# Deadband for CMP pressure changes that cost a monitor wafer

## Model and dimensionless groups

I take the thickness disturbance of run $t$ in chemical-mechanical polishing (CMP) to be the integrated moving average IMA(1,1),

$$d_t-d_{t-1}=a_t-(1-w)a_{t-1},\qquad 0<w\le1,$$

with independent, zero-mean Gaussian innovations $a_t$ of standard deviation $s$. Then $d_t=\hat d_t+a_t$, where the forecast obeys $\hat d_{t+1}=\hat d_t+wa_t$.

I assume that $w$ and $s$ are known, that every run is measured at no cost, and that a pressure increase $\Delta p$ lowers all subsequent thicknesses by $K\Delta p$. The offset from target is $x_t+a_t$, with $x_t$ its forecast. Whenever $|x_t|\ge H$, I reset $x_t$ to zero before the run, at cost $A$. Each run also costs $C$ times its squared offset. Since $a_t$ is independent of $x_t$, the long-run cost per run is

$$J=Cs^2+\Delta J,\qquad \Delta J=C\langle x^2\rangle+A/N,$$

where $N$ is the mean adjustment interval. I minimise over the half-width $H$.

Dimensional analysis leaves two groups, $w$ and $A/(Cs^2)$. Between adjustments $x$ is a random walk with step deviation $ws$, so one combination controls the optimum:

$$R=\frac{A}{Cw^2s^2},\qquad y=\frac{x}{ws},\qquad h=\frac{H}{ws},\qquad g=\frac{\Delta J}{Cw^2s^2}.$$

## Cost of a cycle

A cycle starts at $y_0=0$ and ends at the first step $\tau$ with $Y=|y_\tau|\ge h$. The renewal-reward theorem gives $g=(R+Q)/N$, with $N=E\tau$ and $Q=E\sum_{n=0}^{\tau-1}y_n^2$.

A unit Gaussian step raises $y^2$ by 1 and $y^4$ by $6y^2+3$ on average. Because $\tau$ has a geometrically bounded tail, optional stopping yields $EY^2=N$ and $EY^4=6Q+3N$. Hence, for any $h$,

$$g=\frac RN+\frac N6+\frac{\operatorname{Var}(Y^2)}{6N}-\frac12.\tag{1}$$

For numerical values I condition on the first step, with $\varphi$ the standard normal density:

$$u(y)=k(y)+\int_{-h}^{h}\varphi(z-y)\,u(z)\,dz.\tag{2}$$

The source $k=1$ gives $u(0)=N$, and $k=y^2$ gives $u(0)=Q$. I solve (2) by Simpson quadrature.

## Wide band: large R

In the diffusion limit $h\gg1$ I put $Y=h$, so $N=H^2/(w^2s^2)$ and $g\simeq R/h^2+h^2/6$. The minimum lies at $h_0=(6R)^{1/4}$:

$$H_0=\left(\frac{6Aw^2s^2}{C}\right)^{1/4},\qquad N_0=\frac{\sqrt{6A/C}}{ws},\qquad \Delta J_0=ws\sqrt{\frac{2AC}{3}}.\tag{3}$$

The corrections come from the overshoot $Y-h$ and from the discrete-step term $-1/2$ in (1). I use the Wiener–Hopf result for Gaussian walks: as $h$ grows, the overshoot converges exponentially fast to a law with variance $1/4$ and mean $\rho=-\zeta(1/2)/\sqrt{2\pi}$ = 0.5826, where $\zeta$ is Riemann's function. With $b=h+\rho$,

$$N\simeq b^2+\tfrac14,\qquad \operatorname{Var}(Y^2)=b^2+O(b).$$

Equation (1) becomes $g=R/N+N/6-1/3+O(1/b)$. The remainder has slope $O(b^{-2})$ and the curvature of $g$ in $b$ tends to $4/3$, so the remainder moves the optimal $b$ by $O(b^{-2})$. Solving $b^2+1/4=h_0^2$ therefore gives

$$h=h_0-\rho-\frac1{8h_0}+O(h_0^{-2}),\qquad N=h_0^2+O(h_0^{-1}),\qquad g=\sqrt{\frac{2R}{3}}-\frac13+O(h_0^{-1}).\tag{4}$$

Since $EY^2=N$, the length $H_0$ is asymptotically the root-mean-square correction, and the trigger sits about $\rho ws$ inside it.

## Narrow band: small R

Let $f(z)$ be the stationary density of the scaled forecast before the decision. Skipping an adjustment saves $R$ and costs $z^2$, so

$$g=R-\int_{-h}^{h}(R-z^2)f(z)\,dz,\qquad f(z)=\langle\varphi(z-y)\rangle.$$

With $\varphi_0=1/\sqrt{2\pi}$, the forecast after the decision has zero mean and $\langle y^2\rangle=\tfrac23\varphi_0h^3+O(h^5)$. Expanding in $y$ gives $f=\varphi(z)[1-\varphi_0h^3/3+O(h^5)]$ inside the band. To leading order on each side, $dg/dh=0$ reads

$$2(R-h^2)\varphi_0\simeq\varphi_0h^2\int_{-h}^{h}(R-z^2)\varphi(z)\,dz.$$

Thus $h^2\simeq R$, the integral is $\tfrac43\varphi_0R^{3/2}$, and one iteration gives

$$h\simeq\sqrt R\left(1-\frac{\varphi_0}{3}R^{3/2}\right),\qquad \frac1N\simeq1-2\varphi_0\sqrt R,\qquad g\simeq R-\frac43\varphi_0R^{3/2}.\tag{5}$$

As $R\to0$, therefore, $H\to\sqrt{A/C}$, $N\to1$ and $\Delta J\to A$, independently of $w$ and $s$.

## Crossovers

The leading widths $\sqrt R$ and $(6R)^{1/4}$ cross at $R=6$. Both give $h$ = 2.45 there, whereas minimising with (2) gives 1.83 and expansion (4) gives 1.82. The leading costs $R$ and $\sqrt{2R/3}$ cross earlier, at $R=2/3$.

The optimal half-width $h$ is plotted against $R$ on logarithmic axes, with numerical optima from (2) at $R=6$ and at $R$ = 88.9, the value for the model polisher below. Both leading widths lie above these points, while expansion (4) passes close to each. At small $R$ the expansion falls away from the narrow-band limit $\sqrt R$, and at large $R$ it approaches $h_0$ only slowly from below.

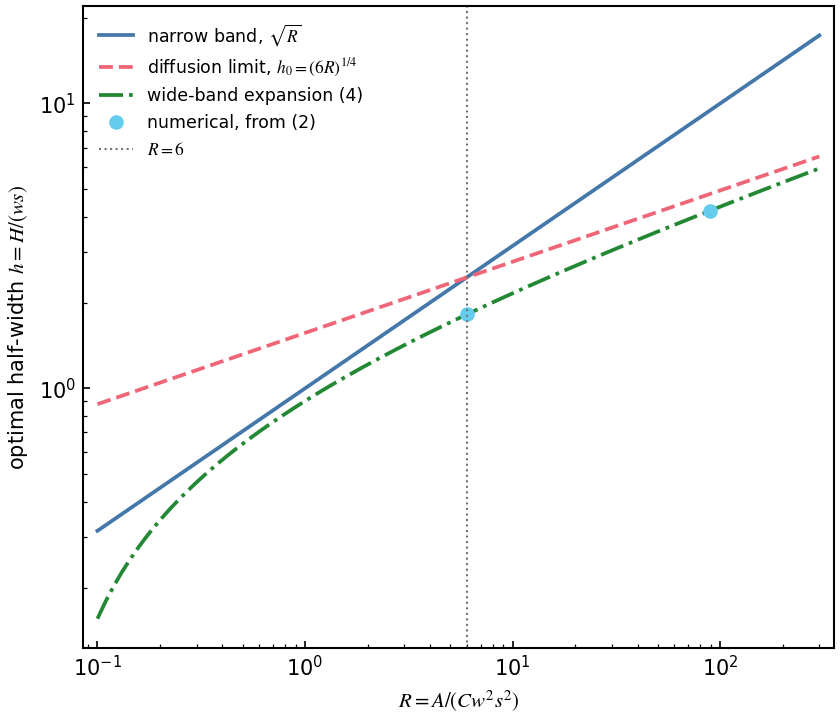

The wide-band width converges more slowly than the cost, with relative corrections of order $R^{-1/4}$ and $R^{-1/2}$ respectively. The shift $\rho$ falls below a tenth of $h_0$ for $R$ above 192. The cost correction $1/3$ falls below a tenth of the leading cost for $R$ above 16.7.

## Numbers for the polisher

I count cost in monitor wafers, so $A$ = 1. For a model polisher I assume $C$ = 0.005 wafers per run per nm², $s$ = 5 nm, $w$ = 0.3 and $K$ = 15 nm/kPa. Then $ws$ = 1.50 nm and $R$ = 88.9.

| Method | $H$ (nm) | $N$ (runs) | $\Delta J$ (wafers per run) |
|---|---|---|---|
| Diffusion limit (3) | 7.21 | 23.1 | 0.0866 |
| Corrected (4) | 6.30 | 23.1 | 0.0829 |
| Numerical (2) | 6.30 | 23.1 | 0.0831 |

The numerical optimum triggers pressure changes of at least $H/K$ = 0.420 kPa. Its total cost is 0.208 wafers per run, against 1.125 for adjusting after every run. Using $H_0$ as the trigger lengthens the interval to 29.3 runs and raises $\Delta J$ by 2.9 percent, according to (2).

Varying one parameter at a time, I find these regimes:

| Parameter | Small values | Large values | Value at $R=6$ |
|---|---|---|---|
| $A$ | narrow, $H\propto A^{1/2}$ | wide, $H\propto A^{1/4}$ | 0.0675 wafers |
| $C$ | wide, $H\propto C^{-1/4}$ | narrow, $H\propto C^{-1/2}$ | 0.0741 wafers per run per nm² |
| $s$ | wide, $H\propto s^{1/2}$ | narrow, $H\to\sqrt{A/C}$ | 19.2 nm |
| $w$ | wide, $H\propto w^{1/2}$ | bounded by $w=1$ | 1.15 (formal) |

The formal crossover in $w$ exceeds 1, so this model polisher stays on the wide-band side for every admissible weight.